# Wrap-around contact with a metallized end face

A doped semiconductor fin ends inside a trench. Metal covers its two sidewalls over a length $L$ and also covers its end face. Current can leave the fin through the sidewalls along the way, or through the end face after crossing the whole contacted length. The contact resistance follows from treating the fin as a distributed resistive line closed by a resistor.

## Premises and conventions

The coordinate $x$ runs along the fin, from the entrance of the contact at $x=0$ to the end face at $x=L$. The fin has width $W$, height $H$ and cross-section $A=WH$. The sidewalls have the contacted perimeter $P=2H$. The following premises are used.

1. The fin has a uniform resistivity $\rho$ and obeys Ohm's law.
2. The metal is an equipotential, taken as the zero of potential.
3. The potential $V(x)$ in the fin is uniform over each cross-section.
4. Both interfaces are ohmic. The current density into the metal is $V/\rho_c$ at the sidewalls and $V(L)/\rho_e$ at the end face, where $\rho_c$ and $\rho_e$ are specific contact resistivities (resistance times area).
5. No current crosses the top or the bottom of the fin, and the state is steady.

The current $I(x)$ through the cross-section is positive toward the end face. The contact resistance is defined as

$$R_c=\frac{V(0)}{I(0)} .$$

It therefore contains the interfaces and the fin body between $x=0$ and $x=L$, but nothing in front of the entrance.

## Line equations

A slice of length $dx$ has the axial resistance $\rho\,dx/A$. Ohm's law gives

$$\frac{dV}{dx}=-\frac{\rho}{A}\,I .$$

The same slice has the sidewall area $P\,dx$ and loses the current $(V/\rho_c)P\,dx$ to the metal. Charge conservation gives

$$\frac{dI}{dx}=-\frac{P}{\rho_c}\,V .$$

The end face has area $A$, so its resistance and the boundary condition are

$$R_e=\frac{\rho_e}{A},\qquad V(L)=R_e\,I(L).$$

Because this condition is set at the end face, it is convenient to measure distance from there, $s=L-x$. Both signs then reverse:

$$\frac{dV}{ds}=\frac{\rho}{A}\,I,\qquad \frac{dI}{ds}=\frac{P}{\rho_c}\,V .$$

Differentiating the first equation and inserting the second gives

$$\frac{d^2V}{ds^2}=\frac{\rho P}{\rho_c A}\,V=\frac{V}{L_T^2},\qquad L_T=\sqrt{\frac{\rho_c A}{\rho P}}=\sqrt{\frac{\rho_c W}{2\rho}} .$$

The length $L_T$ is the transfer length of the sidewall contact.

## Solution from the end face

The general solution is $V=C_1\cosh(s/L_T)+C_2\sinh(s/L_T)$. Write $V_L$ and $I_L$ for the potential and current at $s=0$. Setting $s=0$ gives $C_1=V_L$. The slope there is $C_2/L_T$, and by Ohm's law it equals $\rho I_L/A$. Hence $C_2=Z_0I_L$ with the characteristic resistance

$$Z_0=\frac{\rho L_T}{A}.$$

The potential is

$$V(s)=V_L\cosh\frac{s}{L_T}+Z_0I_L\sinh\frac{s}{L_T}.$$

The current follows from $I=(A/\rho)\,dV/ds$. Since $A/(\rho L_T)=1/Z_0$,

$$I(s)=I_L\cosh\frac{s}{L_T}+\frac{V_L}{Z_0}\sinh\frac{s}{L_T}.$$

Now insert $V_L=R_eI_L$ and evaluate both expressions at the entrance, $s=L$. The factor $I_L$ cancels in the quotient:

$$R_c=\frac{R_e\cosh(L/L_T)+Z_0\sinh(L/L_T)}{\cosh(L/L_T)+(R_e/Z_0)\sinh(L/L_T)} .$$

Dividing numerator and denominator by $\cosh(L/L_T)$, then multiplying both by $Z_0$, gives the result:

$$\boxed{R_c=Z_0\,\frac{R_e+Z_0\tanh(L/L_T)}{Z_0+R_e\tanh(L/L_T)}}$$

## Limits

**Insulated end.** For $R_e\to\infty$ the terms with $R_e$ dominate the numerator and the denominator, and

$$R_c\to Z_0\coth\frac{L}{L_T}.$$

**Ideal end contact.** For $R_e\to0$,

$$R_c\to Z_0\tanh\frac{L}{L_T}.$$

**Vanishing sidewall length.** For $L\to0$ the hyperbolic tangent vanishes and $R_c\to R_e$. All current then leaves through the end face.

**Vanishing fin resistivity.** For $\rho\to0$ at fixed $L$, both $Z_0$ and $L/L_T$ vanish as $\sqrt\rho$. Therefore $Z_0\tanh(L/L_T)\to0$, while $\tanh(L/L_T)/Z_0\to L/(L_TZ_0)=PL/\rho_c$. Dividing the numerator and denominator of the result by $Z_0$ gives

$$\frac1{R_c}\to\frac1{R_e}+\frac{PL}{\rho_c}.$$

The two interfaces act in parallel when the fin itself has no resistance.

## Why the two contacts do not simply add in parallel

With a resistive fin, one might still combine $R_e$ with the insulated-end resistance $Z_0\coth(L/L_T)$ in parallel. With $t=\tanh(L/L_T)$, this would give

$$R_\parallel=\frac{R_eZ_0/t}{R_e+Z_0/t}=\frac{Z_0R_e}{Z_0+R_et}.$$

Subtracting it from the derived result leaves

$$R_c-R_\parallel=\frac{Z_0^2\,t}{Z_0+R_et}>0 .$$

The parallel formula is too low because it connects the end face directly to the entrance. In the fin, current must cross the length $L$ to reach that face.

## Effect of the contact length

Differentiating the result with respect to $L$ gives

$$\frac{dR_c}{dL}=\frac{Z_0}{L_T}\,\frac{Z_0^2-R_e^2}{\left[Z_0\cosh(L/L_T)+R_e\sinh(L/L_T)\right]^2}.$$

A longer contact lowers $R_c$ if $R_e>Z_0$ and raises it if $R_e<Z_0$. For $R_e=Z_0$ the end is matched, and $R_c=Z_0$ at every length.

The sign change of $dR_c/dL$ at $R_e=Z_0$ appears when $R_c/Z_0$ is plotted against $L/L_T$, with $R_e/Z_0$ held fixed along each curve. Each curve starts at $R_e/Z_0$, then falls toward the matched line if it starts above it and rises toward it if it starts below. In a long contact the end face thus loses its influence, and $R_c$ approaches $Z_0$ in every case.

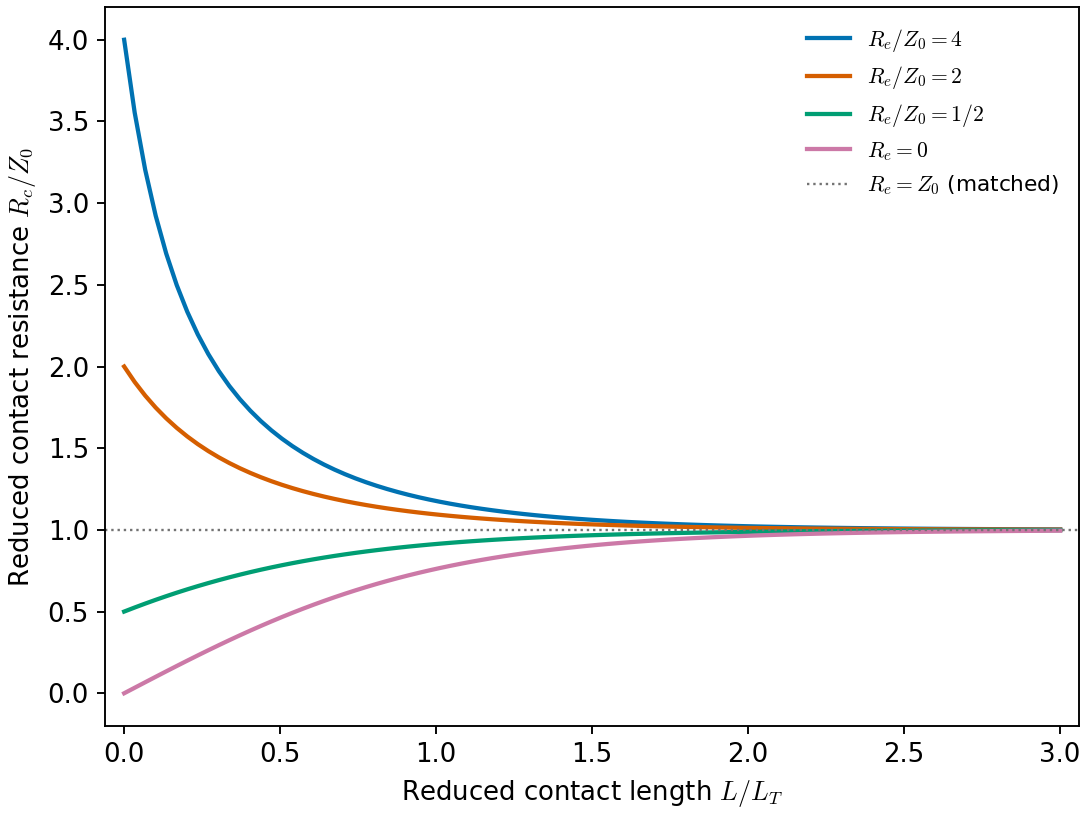

For $R_e>Z_0$ the end face can be expressed as an added length of sidewall contact. Define $\Delta L$ by $R_e=Z_0\coth(\Delta L/L_T)$. The addition theorem

$$\coth(a+b)=\frac{1+\coth a\coth b}{\coth a+\coth b}$$

with $a=L/L_T$ and $b=\Delta L/L_T$ turns the result into

$$R_c=Z_0\coth\frac{L+\Delta L}{L_T},\qquad \Delta L=L_T\,\operatorname{artanh}\frac{Z_0}{R_e}.$$

If the two interfaces have equal specific resistivities, $\rho_e=\rho_c$, then $\rho_c/\rho=2L_T^2/W$ and

$$\frac{R_e}{Z_0}=\frac{\rho_c}{\rho L_T}=\frac{2L_T}{W},\qquad \Delta L=L_T\,\operatorname{artanh}\frac{W}{2L_T}\quad\left(L_T>\frac W2\right).$$

The derivative of $\operatorname{artanh}y$ is $1/(1-y^2)$, which exceeds 1 for $0<y<1$. Hence $\operatorname{artanh}y>y$, and $\Delta L>W/2$. Half a fin width is the length over which the two sidewalls have the same area as the end face, since $2H\cdot W/2=WH$.

## Consistency of the uniform cross-section

Premise 3 can be checked by estimating the transverse potential drop that it neglects. Let $y$ be the distance from the midplane of the fin. If the axial current density is uniform over the section, charge conservation makes the transverse density grow linearly, from zero at $y=0$ to $V/\rho_c$ at $y=W/2$. The drop from midplane to sidewall is

$$\int_0^{W/2}\rho\,\frac{V}{\rho_c}\,\frac{2y}{W}\,dy=\frac{\rho W}{4\rho_c}\,V .$$

Its ratio to the interface drop $V$ is

$$\delta=\frac{\rho W}{4\rho_c}=\frac{W^2}{8L_T^2}.$$

Premise 3 thus requires $\delta\ll1$. With equal interface resistivities, $R_e<Z_0$ would mean $L_T<W/2$ and hence $\delta>1/2$, in conflict with this requirement.

## Numerical illustration

Consider a model fin with $W=$ 8 nm and $H=$ 50 nm, recessed in a trench. Metal covers its sidewalls over $L=$ 10 nm and covers its end face. The fin resistivity is assumed to be 5 × 10⁻⁴ Ω cm. Both interfaces are assumed to have the specific contact resistivity 2 × 10⁻⁹ Ω cm², so $\rho_e=\rho_c$.

The line parameters are

- transfer length: $L_T=\sqrt{\rho_cW/(2\rho)}=$ 12.6 nm
- characteristic resistance: $Z_0=\rho L_T/(WH)=$ 158 Ω
- end-face resistance: $R_e=\rho_c/(WH)=$ 500 Ω
- reduced length: $L/L_T=$ 0.791, with $\tanh(L/L_T)=$ 0.659

The transverse check gives $\delta=$ 0.0500, which is below one tenth. Inserting the line parameters in the boxed formula gives

$R_c=$ 196 Ω.

With an insulated end, the same sidewalls would give $Z_0\coth(L/L_T)=$ 240 Ω. Metallizing the end face therefore lowers the contact resistance of this model fin by 18.4 %. The parallel formula would predict 162 Ω, which is too low.

The fraction of the current that leaves through the end face follows from the solution for $I(s)$:

$$\frac{I_L}{I(0)}=\frac{1}{\cosh(L/L_T)+(R_e/Z_0)\sinh(L/L_T)} .$$

Here $I(0)$ denotes the current at the entrance, $x=0$. The fraction is 24.4 %, and the sidewalls carry the remaining 75.6 %. The end face is equivalent to an added sidewall length $\Delta L=$ 4.14 nm, compared with $W/2=$ 4 nm.